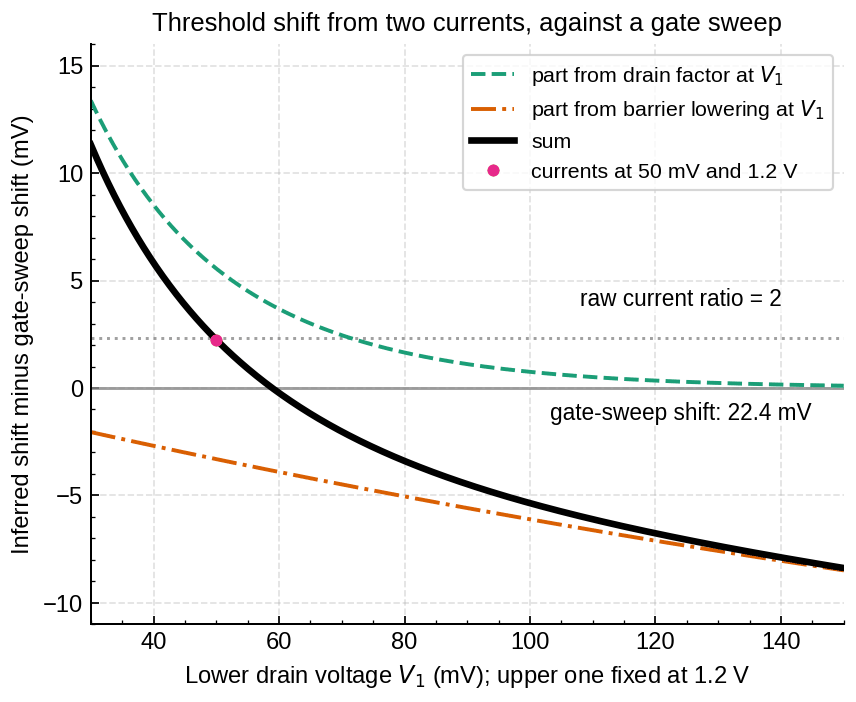

Hi Leilani,

For the halo devices, please record the low-drain current at 30 and 60 mV instead of only at 50 mV, and repeat the 30 mV reading with the gate 20 mV higher. Together with the 1.2 V current at the original gate voltage, that gives us the gate-sweep threshold shift without full gate sweeps.

The conversion is $\delta V = mV_T\ln[I(1.2\ \text{V})/I(V_1)]$, with thermal voltage $V_T$. The repeated reading supplies each device's slope factor: $m = 20\ \text{mV}/(V_T\ln r)$, where $r$ is the ratio of the two 30 mV currents. The gate-sweep shift refers to zero drain bias, with the factor $1-e^{-V_D/V_T}$ divided out of the current. The black curve shows how far the raw conversion misses it.

Dividing out that factor removes the teal part and leaves the orange one. Compare the magenta point with the orange curve directly below it: at 50 mV, this correction alone makes the error larger and reverses its sign. The drain barrier is already slightly lowered at $V_1$, so the reference current is too high.

The orange error, however, is nearly linear at low $V_1$ and vanishes at zero bias. I read about −2 mV at 30 mV and −4 mV at 60 mV. So, after dividing out the drain factors, combine the two shifts as

$$\delta V_0 = 2\,\delta V_{30}-\delta V_{60}.$$

The remaining error is $2(-2)-(-4)\approx 0$ mV, within my reading of the plot.

A single measurement where the black curve crosses zero would also match here, but only because two unrelated errors cancel. The orange one depends on the halos, so that voltage won't carry over to another design.

The curves are from a one-dimensional model of a 500 nm n-channel transistor at 300 K, with halos at both ends. A two-dimensional Poisson solution gives a shift of 17–18 mV instead of 22.4 mV, so use the procedure, not these millivolts, for your wafers. Stay well below threshold and use the source current, since junction leakage can add to the drain current.

Best,
Tomasz